# Closed-loop thermal resistance and time constant with leakage feedback

A node with a single temperature $T$ has heat capacity $C$ and loses heat through a thermal resistance $R$ to surroundings at $T_a$. It dissipates a power $P(T)$. At an operating point $T_0$ let $s=dP/dT$. If $Rs<1$, a small constant extra power $p$ raises the temperature by

$$\theta_\infty=\frac{Rp}{1-Rs},\qquad\text{with time constant}\qquad \tau=\frac{RC}{1-Rs}.$$

Conventions: $R$ and $C$ are positive constants, $\theta=T-T_0$, and $p$ does not depend on $T$. The slope $s$ is taken at fixed supply voltage and workload. The loop gain is $\lambda=Rs$, and "open loop" means $s=0$.

## 1. Beside "$1-Rs$": where the sign comes from

The energy balance is

$$C\frac{dT}{dt}=P(T)+p-\frac{T-T_a}{R}.$$

Before $p$ is switched on, the operating point obeys $P(T_0)=(T_0-T_a)/R$. Subtract this and keep the term linear in $\theta$:

$$C\frac{d\theta}{dt}=p-G\theta,\qquad G=\frac1R-s=\frac{1-\lambda}{R}.$$

The package removes $\theta/R$, while leakage returns $s\theta$. The difference of the two conductances is what restores the operating point. With $\theta(0)=0$ and $G\neq0$,

$$\theta(t)=\frac pG\left(1-e^{-Gt/C}\right).$$

For $G>0$ this gives the stated rise and time constant. For $G=0$ the solution is the ramp $pt/C$. For $G<0$ the exponential grows, and the constant solution $p/G$ repels its neighbours.

A small change $\delta_a$ of the surrounding temperature enters the balance as an extra power $\delta_a/R$. Its final effect is therefore $\delta_a/(1-\lambda)$: feedback amplifies an oven drift by the same factor as an added power.

## 2. Beside "resistance": two ratios, one loop gain

The total rise divided by the total power, $(T_0-T_a)/P(T_0)$, equals $R$. The small increment divided by the added power, $\theta_\infty/p$, equals $R/(1-\lambda)$. The two ratios differ because the added power is not the whole increment of dissipation; leakage supplies $s\theta_\infty$ as well. Together they determine the loop gain:

$$\lambda=1-\frac{Rp}{\theta_\infty}.$$

## 3. Beside the whole formula: what dimensions settle

Take power, temperature and time as independent dimensions. The six quantities $\theta,p,R,C,s,t$ then form three independent dimensionless groups, so

$$\frac{\theta}{Rp}=f\!\left(Rs,\frac{t}{RC}\right).$$

The right side does not contain $p$. Linearity in $p$ thus follows from dimensions once this list of parameters is complete. The energy balance supplies the function:

$$f(\lambda,z)=\frac{1-e^{-(1-\lambda)z}}{1-\lambda}.$$

The list ceases to be complete when the curvature $b=d^2P/dT^2$ at $T_0$ matters. It adds the group $bR^2p$, and with it a power scale against which $p$ can be called small. Comment 8 finds that scale.

One combination is free of feedback altogether: $\theta_\infty/\tau=p/C$. Feedback stretches the height and the duration of the response by one common factor, so the initial slope stays the same.

## 4. Beside "$s=dP/dT$": a silicon chip in a burn-in oven

Consider a model test chip in an oven at 400 K. Its assumed parameters are $R=$ 2 K/W, $C=$ 5 J/K, a temperature-independent switching power $P_d=$ 4 W, and a leakage power $P_{L0}=$ 6 W at the operating point. The steady balance gives $T_0=T_a+R(P_d+P_{L0})=$ 420 K.

Let the leakage be thermally activated at fixed voltage:

$$P_L(T)=P_{L0}\exp\!\left[\frac{E}{k_B}\left(\frac1{T_0}-\frac1T\right)\right].$$

The activation energy $E$ is assumed to be constant and equal to half the band gap of silicon. The compiled gap is 1.12 eV at 300 K (Wing 2021), so $E=$ 0.560 eV. Differentiation gives

$$s=\frac{P_{L0}}{\Delta},\qquad \Delta=\frac{k_BT_0^2}{E},\qquad b=s\left(\frac1\Delta-\frac2{T_0}\right).$$

The loop gain becomes $\lambda=RP_{L0}/\Delta$. It compares the self-heating due to leakage, 12 K, with the temperature scale of the leakage law, $\Delta=$ 27.1 K. The switching power does not appear in this ratio at fixed $T_0$ and $P_{L0}$.

For the model chip $s=$ 0.221 W/K and $\lambda=$ 0.442. The resistance seen by a small added power is 3.58 K/W. The time constant is 17.9 s, against an open-loop value of 10 s. An added power of 0.5 W gives a linear-response rise of 1.79 K; without feedback it would give 1 K. An oven drift of 1 K moves the chip by 1.79 K in the same approximation.

## 5. Beside "$Rs$ small": counting the returns

The direct rise $Rp$ makes leakage add $s\,Rp$, which adds a further rise $\lambda Rp$, and so on. After $n$ returns the sum is

$$Rp\sum_{j=0}^{n}\lambda^j=Rp\,\frac{1-\lambda^{n+1}}{1-\lambda}.$$

For $\lvert\lambda\rvert<1$ it converges to $\theta_\infty$, and the relative shortfall after $n$ returns is $\lambda^{n+1}$. The leading corrections are therefore

$$\theta_\infty=Rp\,[1+\lambda+O(\lambda^2)],\qquad \tau=RC\,[1+\lambda+O(\lambda^2)].$$

For the model chip, stopping at the first return misses a fraction 0.195 of the linear-response rise.

The natural crossover is the point where all returns together equal the direct rise. Since $\theta_\infty-Rp=\lambda\theta_\infty$, this happens at $\lambda=1/2$. At fixed $R$ it means $s=1/(2R)=$ 0.250 W/K. At fixed $s$ it means $R=1/(2s)=$ 2.26 K/W.

## 6. Beside "$Rs$ close to 1", and beside a negative slope

Put $\lambda=1-\varepsilon$ and hold $s$ fixed, so that $R=(1-\varepsilon)/s$. Then

$$\theta_\infty=\frac ps\left(\frac1\varepsilon-1\right),\qquad \tau=\frac Cs\left(\frac1\varepsilon-1\right).$$

The leading terms diverge as $1/\varepsilon$, and the corrections are the constants $-p/s$ and $-C/s$. Small relative errors in $R$ and $s$ are multiplied by the following factors, both of which diverge as $\lambda\to1$:

$$\frac{\partial\ln\theta_\infty}{\partial\ln R}=\frac1{1-\lambda},\qquad
\frac{\partial\ln\theta_\infty}{\partial\ln s}=\frac{\lambda}{1-\lambda}.$$

For the model chip these factors are 1.79 and 0.792.

A negative slope, $s=-\lvert s\rvert$, stabilises the node. With $m=R\lvert s\rvert$,

$$\theta_\infty=\frac p{\lvert s\rvert}\,\frac{m}{1+m}
=\frac p{\lvert s\rvert}\left[1-\frac1m+O(m^{-2})\right]\quad(m\to\infty).$$

The package resistance drops out of the leading term, because the fall in dissipation balances the added power. The crossover is $m=1$, where the package and the negative slope each balance half of $p$.

## 7. Beside "time constant": short and long times, small and large $C$

At short times the solution expands to

$$\theta(t)=\frac{pt}{C}\left[1-\frac{Gt}{2C}+O(t^2)\right].$$

The leading term contains neither $R$ nor $s$. The slope $s$ first enters through the term $pst^2/(2C^2)$. At long times, for $G>0$, the distance to the final value is $(p/G)e^{-t/\tau}$. The short-time line $pt/C$ meets the long-time level $p/G$ at $t=C/G=\tau$, which makes $\tau$ the crossover time.

The same expansion describes $C$ at a fixed pulse length $t_p$. For $C\gg Gt_p$ the node stores nearly all the added energy, and $\theta\simeq pt_p/C$. For $C\ll Gt_p$ it reaches $p/G$, whatever $C$ is. The crossover capacity is $Gt_p$.

For a pulse of 2 s in the model chip this capacity is 0.558 J/K. The pulse of 0.5 W produces a rise of 0.189 K, while the storage estimate $pt_p/C$ gives 0.200 K. After one open-loop time $RC$ the linear response has covered a fraction 0.428 of its final height; without feedback the fraction would be 0.632.

For $\lambda>1$ the linear growth rate is

$$\frac{\lambda-1}{RC}=\frac sC\left(1-\frac1\lambda\right).$$

As $R\to\infty$ at fixed $s$, it approaches the adiabatic rate $s/C$, with relative correction $-1/\lambda$. At $\lambda=2$ heat loss to the surroundings removes half of the adiabatic rate.

## 8. Beside "small added power": small compared with what?

Keep the curvature $b>0$ in the steady balance:

$$0=p-G\theta+\tfrac12b\theta^2.$$

The solution that vanishes with $p$ is

$$\theta=\frac{G-\sqrt{G^2-2bp}}{b}
=\frac pG\left[1+\frac{bp}{2G^2}+O(p^2)\right].$$

The power scale is thus

$$p_m=\frac{G^2}{2b}=\frac{(1-\lambda)^2}{2bR^2}.$$

At $p=p_m$ the quadratic model gives twice the linear rise, and above $p_m$ it has no steady state. At fixed $R$ and $b$, the range of small powers shrinks as $(1-\lambda)^2$, while the response grows as $1/(1-\lambda)$.

The time constant also shifts. Small deviations from the new steady state are restored by the conductance $G-b\theta=\sqrt{G^2-2bp}$, so

$$\tau(p)=\frac{C}{\sqrt{G^2-2bp}}=\frac CG\left[1+\frac{bp}{G^2}+O(p^2)\right].$$

Its relative shift is, to leading order, twice that of the rise.

For the model chip at 0.5 W, the leading relative correction to the rise is 0.0228. It changes 1.79 K into 1.83 K; the full activated law gives 1.84 K. The quadratic estimate of the added power at which the stable branch from $T_0$ ends is 5.49 W. In the full law this branch ends where $P'(T)=1/R$, at 447 K, which gives a limit of 4.22 W. The higher derivatives therefore lower the limit in this model.

## 9. Beside "stability requires $Rs<1$": what is held fixed?

The condition refers to the slope at the actual operating point. Two ways of raising $R$ lead to different limits.

**Operating temperature fixed.** The oven is reset to $T_a=T_0-RP(T_0)$ whenever $R$ changes. Then $s$ is constant, and stability is lost at $R=1/s=$ 4.52 K/W. For the model chip this needs an oven at 375 K.

**Oven temperature fixed.** Now $T_0$ moves with $R$. Along the steady states $R=(T-T_a)/P(T)$, hence

$$\frac{dR}{dT}=\frac{1-RP'(T)}{P(T)}.$$

For small $R$, with subscript $a$ marking values at the oven temperature, $T_0=T_a+RP_a+O(R^2)$. The loop gain is then

$$\lambda=Rs_a+R^2P_ab_a+O(R^3).$$

The first term underestimates the gain when $P_a b_a>0$ and the remaining terms are small enough. For the model chip the first term is 0.225, the first two together are 0.333, and the full value is 0.442.

For large $R$ the stable branch ends where $RP'=1$, or

$$P(T_f)=(T_f-T_a)P'(T_f).$$

The difference $(T-T_a)P'-P$ has derivative $(T-T_a)P''$. This is positive for $T_a<T<E/(2k_B)$ in the activated law, so there is at most one such point in that range. For the model chip it lies at $T_f=$ 440 K and $R_f=$ 2.48 K/W. The resistance may therefore grow by a factor 1.24 at fixed oven temperature, whereas the frozen slope would suggest 2.26.

The approach to this limit has its own exponent. Let $b_f=P''(T_f)$. Since $dR/dT=0$ at $T_f$, the second derivative there is $-R_f^2b_f/(T_f-T_a)$. Expansion gives

$$R_f-R\simeq\frac{R_f^2b_f}{2(T_f-T_a)}(T_f-T)^2,\qquad 1-\lambda\simeq R_fb_f(T_f-T).$$

Eliminating $T_f-T$ leaves

$$1-\lambda\simeq\sqrt{2b_f(T_f-T_a)(R_f-R)}.$$

At fixed oven temperature $\theta_\infty/p$ and $\tau$ thus diverge as $(R_f-R)^{-1/2}$. At fixed operating temperature they diverge as $(1/s-R)^{-1}$.

## 10. Beside "stability": a local statement with a finite reach

The condition $Rs<1$ ensures that sufficiently small deviations decay. For the activated law, $P(T)-(T-T_a)/R$ is convex below $E/(2k_B)$ and has at most two zeros there. In the model chip the second zero lies at 470 K. Between the two zeros the net heating is negative and the chip returns to $T_0$. Just above the second zero it is positive and the temperature rises further. The reach of the stable point on the hot side is therefore 49.7 K, with $p=0$ and the oven temperature fixed.

At which temperatures does the heat loss balance the dissipation of the model chip? The plot compares $P(T)$ with the loss $(T-T_a)/R$ for $R=$ 2 K/W and for $R_f=$ 2.48 K/W, with the oven held at 400 K, $P_d=$ 4 W and $p=0$. The loss line for the smaller resistance crosses $P(T)$ at $T_0$ and again at 470 K and lies above it only in between, while the line for $R_f$ just touches the curve at $T_f=$ 440 K.

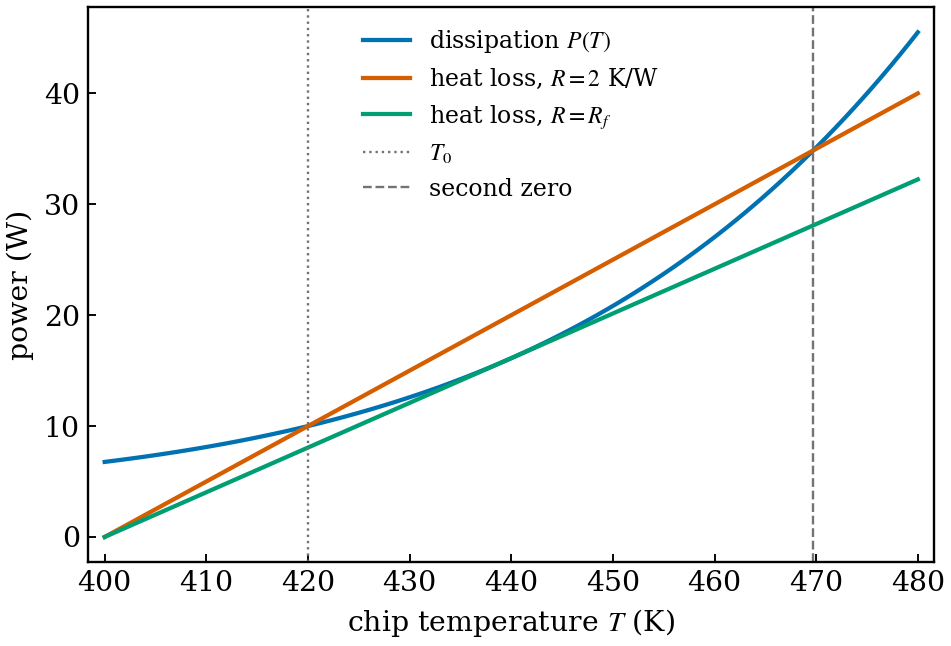

## 11. Beside all the limits: the crossovers in one place

| Quantity varied | Held fixed | Crossover or limit | Model chip |
|---|---|---|---|
| slope $s$ | $R$ | returns equal direct rise, $1/(2R)$ | 0.250 W/K |
| resistance $R$ | $T_0$, $s$ | returns equal direct rise, $1/(2s)$ | 2.26 K/W |
| resistance $R$ | $T_0$, $s$ | loss of stability, $1/s$ | 4.52 K/W |
| resistance $R$ | oven temperature | end of stable branch, $R_f$ | 2.48 K/W |
| time $t$ | $R,C,s$ | storage to steady flow, $\tau$ | 17.9 s |
| capacity $C$ | pulse length $t_p$ | storage to steady flow, $Gt_p$ | 0.558 J/K |
| added power $p$ | $R$, oven temperature | end of the stable branch that starts at $T_0$, full law | 4.22 W |

All values in the last column belong to the model with its assumed parameters. In that model the limit on $R$ at fixed oven temperature is reached before the limit computed from the frozen slope.